# The semi-integral: heat flux from a surface temperature

## 1. Premises and conventions

A thin-film gauge is a metal film on an insulating plate; the resistance of the film gives the surface temperature. The gauge treated here is a model of a Pt film on quartz facing a process plasma. No measured property of either material enters, and every inferred value belongs to the model.

- The substrate fills $x>0$. Its thermal conductivity $\lambda$ and heat capacity per volume $C$ are constant. At $t=0$ its temperature is uniform, $T_0$.
- The film has no heat capacity, no thermal resistance to the substrate and no self-heating. It reads $T(0,t)$.
- The net absorbed flux $q(t)$ is uniform over the surface and positive into the substrate. It is piecewise continuous for $t>0$, integrable at $t=0$ and of exponential order.

With $\theta=T-T_0$ and $\kappa=\lambda/C$, Fourier's law and energy conservation give

$$\partial_t\theta=\kappa\,\partial_x^2\theta,\qquad \theta(x,0)=0,\qquad -\lambda\,\partial_x\theta(0,t)=q(t),\qquad \theta(\infty,t)=0. \tag{1}$$

Write $\theta_s(t)=\theta(0,t)$. The Laplace transform is $\bar f(s)=\int_0^\infty e^{-st}f(t)\,dt$, with $s$ real, positive and large enough for convergence.

## 2. The semi-integral relation

### Derivation

The transform of (1) is $s\bar\theta=\kappa\,\partial_x^2\bar\theta$. Its decaying solution is proportional to $e^{-x\sqrt{s/\kappa}}$, and the flux condition fixes the amplitude:

$$\bar\theta(x,s)=\frac{\bar q(s)}{b\sqrt s}\,e^{-x\sqrt{s/\kappa}},\qquad b=\sqrt{\lambda C}.$$

The constant $b$ is the thermal effusivity. Since $s^{-1/2}$ is the transform of $(\pi t)^{-1/2}$, the convolution theorem gives at $x=0$

$$\theta_s(t)=\frac1b\,J^{1/2}q(t),\qquad J^{1/2}f(t)\equiv\frac1{\sqrt\pi}\int_0^t\frac{f(u)\,du}{\sqrt{t-u}}. \tag{2}$$

The operator $J^{1/2}$ is the semi-integral. The substrate enters (2) through the product $\lambda C$, so records of $q$ and $\theta_s$ cannot separate $\lambda$ from $C$.

Applying $J^{1/2}$ twice multiplies a transform by $1/s$, which is one ordinary integration. Hence, wherever $q$ is continuous,

$$q(t)=b\,\frac{d}{dt}\,J^{1/2}\theta_s(t). \tag{3}$$

For a power, the substitution $u=ty$ turns the semi-integral into Euler's beta integral:

$$J^{1/2}t^\nu=\frac{\Gamma(\nu+1)}{\Gamma(\nu+\frac32)}\,t^{\nu+1/2}\quad(\nu>-1),\qquad J^{1/2}1=2\sqrt{\frac t\pi},\qquad J^{1/2}t=\frac{4t^{3/2}}{3\sqrt\pi}. \tag{4}$$

A constant flux $q$ therefore raises the surface temperature by $\theta^*$ in a time $\tau$ with

$$\sqrt\tau=\frac{\sqrt\pi\,b\,\theta^*}{2q}. \tag{5}$$

### Current and surface concentration

Let a species of uniform initial concentration $c^*$ fill $x>0$ and move by diffusion alone, with constant coefficient $D$. A planar electrode of area $A$ consumes it, with $n$ electrons per molecule. The current $I$ is positive for consumption, so $D\,\partial_xc(0,t)=I/(nFA)$, where $F$ is the Faraday constant.

The depletion $c^*-c$ then obeys (1) with $\lambda\to D$, $C\to1$ and $q\to I/(nFA)$, so that $b\to\sqrt D$. For any current history of the class admitted for $q$ that keeps $c\ge0$, (2) reads

$$c^*-c(0,t)=\frac{m(t)}{nFA\sqrt D},\qquad m(t)=\frac1{\sqrt\pi}\int_0^t\frac{I(u)\,du}{\sqrt{t-u}}.$$

At constant current the surface concentration reaches zero at the Sand time, which is (5) with $\theta^*\to c^*$:

$$\sqrt\tau=\frac{nFAc^*\sqrt{\pi D}}{2I}.$$

## 3. The inverse problem

The readings below are made for the exercise and rounded to two decimals. They are values $\theta_j$ of the surface temperature rise at $t_j=j\Delta$, with $j=1,\dots,N$, $N=8$ and $\Delta$ = 10 ms. Each run starts from uniform temperature.

- **Run A, calibration.** A constant absorbed flux $q_c$ = 5 W/cm² starts at $t=0$. Its relative standard uncertainty is $\varepsilon_c$ = 1 %.
- **Run B, plasma.** An unknown flux starts at $t=0$.

| $j$ | run A, $\theta_j$ (K) | run B, $\theta_j$ (K) |
|---|---|---|
| 1 | 3.73 | 5.59 |
| 2 | 5.23 | 7.48 |
| 3 | 6.44 | 8.59 |
| 4 | 7.40 | 9.22 |
| 5 | 8.32 | 9.61 |
| 6 | 9.09 | 9.68 |
| 7 | 9.80 | 9.59 |
| 8 | 10.52 | 9.35 |

The reading errors are taken as Gaussian, with zero mean and standard deviation $\sigma$ = 0.02 K, rounding included. They are independent of each other and of the error in $q_c$. The times carry no error.

**Find** the effusivity, the flux history of run B and the parameters of that history, each with its uncertainty.

Errors are propagated to first order: for a function $f$ of quantities $y_i$,

$$\operatorname{var}f=\sum_{i,k}\frac{\partial f}{\partial y_i}\frac{\partial f}{\partial y_k}\operatorname{cov}(y_i,y_k). \tag{6}$$

A value after ± is one standard deviation. The statistic $\chi^2$ is the sum of squared residuals divided by $\sigma^2$. For a correct linear model fitted by least squares with $d$ degrees of freedom, it has mean $d$ and standard deviation $\sqrt{2d}$.

Define $S_k=\sum_{j=1}^N j^k$. Then $S_1$ = 36, $S_2$ = 204 and $S_3$ = 1296.

## 4. Effusivity from run A

By (2) and (4),

$$\theta_j=a\sqrt j,\qquad a=\frac{2q_c\sqrt\Delta}{b\sqrt\pi}. \tag{7}$$

Minimising $\sum_j(\theta_j-a\sqrt j)^2$ gives an estimate linear in the readings, whose variance follows from (6):

$$a=\frac1{S_1}\sum_j\sqrt j\,\theta_j,\qquad \sigma_a^2=\frac{\sigma^2}{S_1^2}\sum_j j=\frac{\sigma^2}{S_1}.$$

The data give $a$ = 3.7121 ± 0.0033 K. The fit has $\chi^2$ = 6.7 for $d=7$, within one standard deviation of the mean. Solving (7) for $b$,

$$b=\frac{2q_c\sqrt\Delta}{a\sqrt\pi},\qquad \left(\frac{\sigma_b}{b}\right)^2=\varepsilon_c^2+\frac{\sigma^2}{S_1a^2}.$$

**Result:** $b$ = 1520 ± 15 $\mathrm{W\,s^{1/2}\,m^{-2}\,K^{-1}}$. The readings contribute a relative error of 0.090 %, against 1 % from $q_c$.

For the calibration flux, (5) and (7) combine to $\tau=\Delta(\theta^*/a)^2$. The flux drops out, and $\sigma_\tau/\tau=2\sigma_a/a$. A rise of $\theta^*$ = 10 K takes $\tau$ = 72.57 ± 0.13 ms.

## 5. Flux history from run B

### Staircase inversion

Represent the flux by a constant $q_i$ on each interval $t_{i-1}<t<t_i$, the first interval starting at $t=0$. Integrate (2) interval by interval and use (7):

$$\theta_j=\frac a{q_c}\sum_{i=1}^j w_{j-i}\,q_i,\qquad w_k=\sqrt{k+1}-\sqrt k.$$

The system is triangular with $w_0=1$. Its inverse is again a convolution, the discrete form of (3):

$$q_j=\frac{q_c}a\sum_{i=1}^j g_{j-i}\,\theta_i,\qquad g_0=1,\qquad g_k=-\sum_{l=1}^k w_l\,g_{k-l}\quad(k\ge1). \tag{8}$$

The recursion states that the convolution of $w$ with $g$ is $1$ at index zero and vanishes at every later index. It gives $g_1$ = −0.414, $g_2$ = −0.146 and $g_3$ = −0.0757.

### Errors of the steps

At fixed $q_c/a$, (6) and (8) give the variance of a step and its covariance with the next:

$$\sigma_j^2=\frac{\pi b^2\sigma^2}{4\Delta}\sum_{k=0}^{j-1}g_k^2,\qquad \operatorname{cov}(q_j,q_{j+1})=\frac{\pi b^2\sigma^2}{4\Delta}\sum_{k=0}^{j-1}g_k\,g_{k+1}. \tag{9}$$

| $j$ | $q_j$ (W/cm²) | $\sigma_j$ (W/cm²) |
|---|---|---|
| 1 | 7.530 | 0.027 |
| 2 | 6.956 | 0.029 |
| 3 | 6.296 | 0.029 |
| 4 | 5.583 | 0.029 |
| 5 | 4.989 | 0.030 |
| 6 | 4.261 | 0.030 |
| 7 | 3.622 | 0.030 |
| 8 | 3.000 | 0.030 |

The calibration adds a relative error $\sigma_b/b$ common to all steps, since $q_c/a$ is proportional to $b$. Independent readings also yield correlated steps: the last two have a correlation coefficient of −0.28 from (9).

The forward and inverse problems respond differently to errors. The kernel of (2) is positive, so a flux error $\delta q$ changes the temperature by at most $2\sqrt{t/\pi}\,\max|\delta q|/b$. In the inverse direction $g_0=1$ implies

$$\sigma_j\ge\frac{\sqrt\pi\,b\,\sigma}{2\sqrt\Delta}.$$

At fixed $\sigma$ the noise of the reconstructed flux grows without bound as $\Delta\to0$.

## 6. Parameters of the flux

### Fit

The steps fall monotonically. Take as a trial law on the recorded interval

$$q(t)=q_0\left(1-\frac t{t_d}\right),\qquad 0<t\le N\Delta,$$

with initial flux $q_0$ and decay time $t_d$. By (2) and (4),

$$\theta_s(t)=\frac{2q_0\sqrt t}{b\sqrt\pi}\left(1-\frac{2t}{3t_d}\right). \tag{10}$$

Fit the temperatures, whose errors are independent. At the sampling times (10) is linear in two amplitudes $p$ and $r$:

$$\theta_j=p\,j^{1/2}-r\,j^{3/2},\qquad q_0=q_c\,\frac pa,\qquad t_d=\frac{2\Delta}3\,\frac pr. \tag{11}$$

Put $U=\sum_j j^{1/2}\theta_j$ and $V=\sum_j j^{3/2}\theta_j$. The normal equations are $S_1p-S_2r=U$ and $S_2p-S_3r=V$. With $Z=S_1S_3-S_2^2$,

$$p=\frac{S_3U-S_2V}Z,\qquad r=\frac{S_2U-S_1V}Z. \tag{12}$$

The data give $p$ = 5.938 K and $r$ = 0.3298 K. The fit has $\chi^2$ = 5.9 for $d=6$, within one standard deviation of the mean. A constant flux, $r=0$, leaves $\chi^2$ = 3.8 × 10⁴ for $d=7$ and is rejected.

### Errors of the parameters

Independent readings give $\operatorname{var}U=\sigma^2S_1$, $\operatorname{var}V=\sigma^2S_3$ and $\operatorname{cov}(U,V)=\sigma^2S_2$. Insert these into (6) for the combinations (12):

$$\operatorname{var}p=\frac{\sigma^2S_3}Z,\qquad \operatorname{var}r=\frac{\sigma^2S_1}Z,\qquad \operatorname{cov}(p,r)=\frac{\sigma^2S_2}Z.$$

The correlation coefficient is $S_2/\sqrt{S_1S_3}$ = 0.944, fixed by the number of readings. The errors of $q_c$, $a$ and $p$ are mutually independent, because $a$ and $p$ come from different runs. Logarithmic differentiation of (11) then gives

$$\left(\frac{\sigma_{q_0}}{q_0}\right)^2=\varepsilon_c^2+\frac{\sigma^2}{S_1a^2}+\frac{\sigma^2S_3}{Zp^2},$$

$$\left(\frac{\sigma_{t_d}}{t_d}\right)^2=\frac{\sigma^2}Z\left(\frac{S_3}{p^2}+\frac{S_1}{r^2}-\frac{2S_2}{pr}\right).$$

**Result:** $q_0$ = 8.00 ± 0.08 W/cm² and $t_d$ = 120.0 ± 0.4 ms.

- The three terms for $q_0$ correspond to relative errors of 1 %, 0.090 % and 0.17 %. The calibration flux supplies more than nine tenths of the variance.
- The decay time contains neither $q_c$ nor $a$, so it needs no calibration run.
- Positively correlated errors of $p$ and $r$ partly cancel in their ratio. The relative error of $t_d$ is 0.36 %; dropping the covariance would overstate it as 0.54 %.

From (10), $d\theta_s/dt$ is proportional to $(1-2t/t_d)/\sqrt t$. The surface temperature peaks at $t_d/2$ = 60.0 ms, when the flux is $q_0/2$. From then to the end of the record the surface cools while heat still enters it.

The plot below shows the readings of both runs with their fits: (7) with $a$ = 3.7121 K for run A, and (10) with $q_0$ = 8.00 W/cm² and $t_d$ = 120.0 ms for run B. Under the constant calibration flux the temperature keeps rising as $\sqrt t$. Run B rises faster at first, because $q_0>q_c$, but passes through a broad maximum at $t_d/2$ and ends below run A.

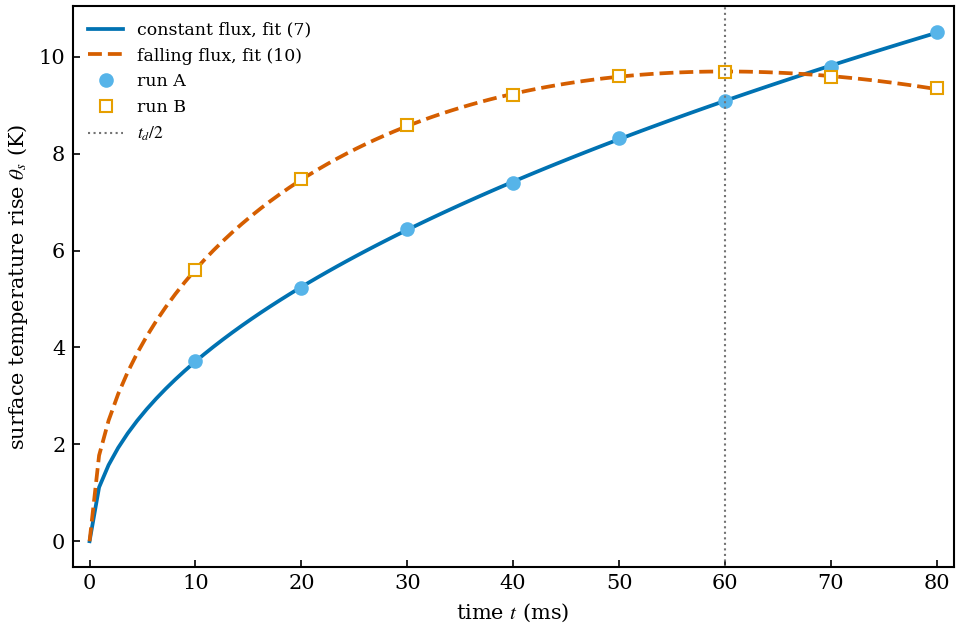

## 7. Systematic errors

**Thermometer scale.** Let a wrong resistance-to-temperature coefficient multiply the readings of both runs by the same factor $\gamma$. Then $a$, $p$ and $r$ are multiplied by $\gamma$, and the inferred $b$ is divided by it. The factor cancels in (8) and (11), leaving $q_j$, $q_0$ and $t_d$ unchanged.

**Baseline.** Let a constant offset $\eta$ be added to the readings of run B for $t>0$. By (3) and (4) it appears as a false flux $b\eta/\sqrt{\pi t}$. In the fit it adds $\eta S_{1/2}$ to $U$ and $\eta S_{3/2}$ to $V$, so that

$$\delta p=\eta\,\frac{S_3S_{1/2}-S_2S_{3/2}}Z,\qquad \delta r=\eta\,\frac{S_2S_{1/2}-S_1S_{3/2}}Z.$$

To first order, $\delta q_0/q_0=\delta p/p$ and $\delta t_d/t_d=\delta p/p-\delta r/r$. An assumed offset $\eta$ = 0.05 K changes $q_0$ by 0.67 % and $t_d$ by −0.24 %.

**Step width.** For noise-free readings that follow (10), the first step of (8) is

$$q_1=q_0\left(1-\frac{2\Delta}{3t_d}\right).$$

The mean flux over the first interval is $q_0(1-\Delta/2t_d)$, so the step is biased by $-q_0\Delta/(6t_d)$. With the fitted parameters the bias is −0.11 W/cm², larger in magnitude than the noise $\sigma_1$ = 0.027 W/cm².

For known $b$ and a reading error $\sigma$ independent of $\Delta$, the mean-square error of this step is the squared bias plus the variance (9):

$$E(\Delta)=\left(\frac{q_0\Delta}{6t_d}\right)^2+\frac{\pi b^2\sigma^2}{4\Delta}.$$

Setting $dE/d\Delta=0$ gives the sampling interval that minimises it:

$$\Delta_{\min}=\left[\frac{9\pi}2\left(\frac{b\,\sigma\,t_d}{q_0}\right)^2\right]^{1/3}.$$

For the model gauge and the inferred flux, $\Delta_{\min}$ = 3.1 ms.